The contours on the new map are all straight, and all tilted by the same amount. I never plotted the drift exponent of the amorphous plug, but that tilt may contain it.

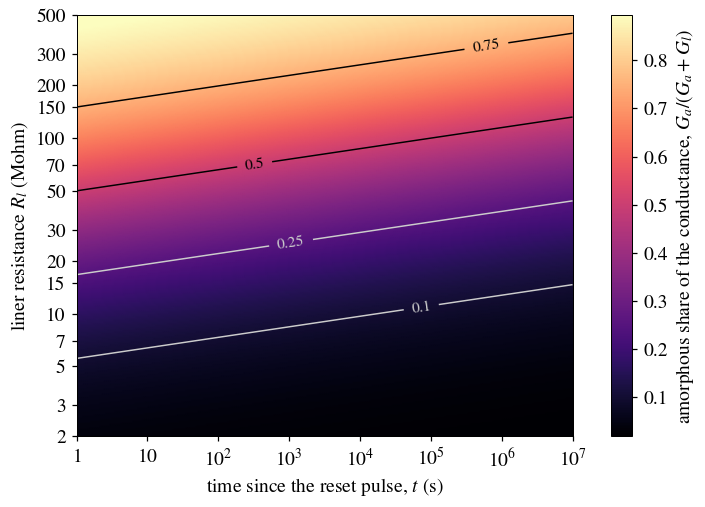

The map is a circuit model of a phase-change memory cell at fixed temperature: an amorphous plug of resistance $R_a$, which creeps upward after the reset pulse, in parallel with a liner of constant resistance $R_l$. The amorphous share of the conductance is

$$f=\frac{R_l}{R_l+R_a}.$$

So along any one contour, $R_l/R_a$ is fixed. Each contour is then a copy of $R_a(t)$, shifted up or down. The 0.5 line isn't even shifted: there $R_l=R_a$, so I can read the plug's resistance straight off the liner axis.

Straight on log-log axes means a power law, $R_a\propto t^{\nu}$. From the left edge to the right edge, the 0.5 line climbs by a factor of about 2.6, over seven decades of time:

$$\nu\approx\frac{\log_{10}2.6}{7}=\frac{0.415}{7}\approx0.06.$$

Now a test on a different line. On the 0.75 contour, $R_l=3R_a$. A 300 Mohm liner should therefore meet it when the plug has reached 100 Mohm, which is twice the value where the 0.5 line starts. Doubling takes

$$\log_{10}t=\frac{\log_{10}2}{0.06}\approx5.0,$$

with $t$ in seconds. I go across from the 300 tick to the 0.75 line, then down to the time axis. It fits.

One thing to keep straight: 0.06 belongs to the plug, not to the cell. Only the amorphous share of the conductance drifts, so the cell's own exponent, the local slope of $\ln R$ against $\ln t$, is $\nu f$. At the crossing I just tested, that is $0.06\times0.75=0.045$.

And a given cell doesn't travel along a contour. Its liner is fixed, so it moves horizontally to the right, into darker colour. Its exponent shrinks as it ages, even though the plug's stays put.